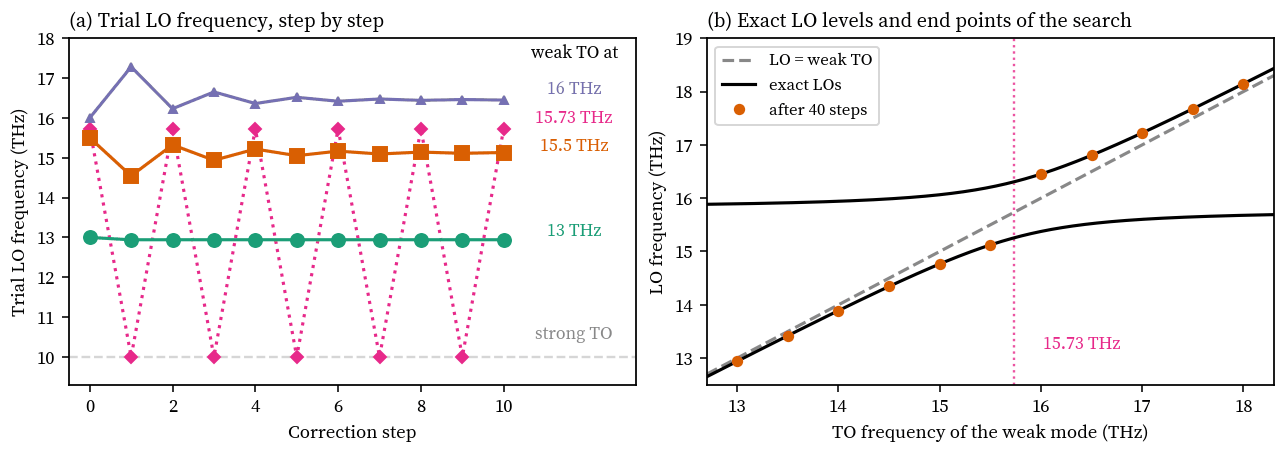

How long can an ion keep its vibration before handing it to its neighbours?

The model crystal has two vibrations that carry electric charge back and forth, one strongly and one weakly, with no friction. Pick an ion that moves only in the weak one. In a transverse wave (TO) the two vibrations ignore each other. In a longitudinal wave (LO) each creates an electric field that drives the other.

Set the weak TO frequency to the dotted line in panel (b), pull the weak vibration out in a longitudinal wave pattern, and let go. Here each LO is an equal mixture of weak and strong, so our ion swings with both frequencies at once, in equal parts. Read them where the two black curves cross the dotted line. Each can be read to about 0.05 THz, and their difference is

$$\Delta f = 1.05 \pm 0.10\ \text{THz}.$$

The two swings start in step. The faster one gains half a cycle in the time

$$t=\frac{1}{2\,\Delta f}=\frac{1}{2\times 1.05\ \text{THz}}\approx 0.48\ \text{ps},$$

with an uncertainty of about 0.05 ps. Then they cancel, and the ion is practically still: the strong vibration has all the energy. After another 0.48 ps the ion has it back.

Midway between the curves lies the ion's average frequency, about 15.8 THz. It therefore makes $15.8\times0.48\approx 7.6$ swings before it comes to rest.

This also explains the magenta zigzag in panel (a). That calculation corrects a trial frequency again and again, looking for the one LO that belongs to the weak vibration. With the character shared equally, there is no such LO to settle on.

Now slide left to 13 THz in panel (b). The gap between the black curves is nearly three times as wide, so the exchange is faster. But the lower curve almost touches the grey dashed line: that LO is nearly all weak vibration, and our ion gives away only a little of its motion. The slower exchange is the complete one.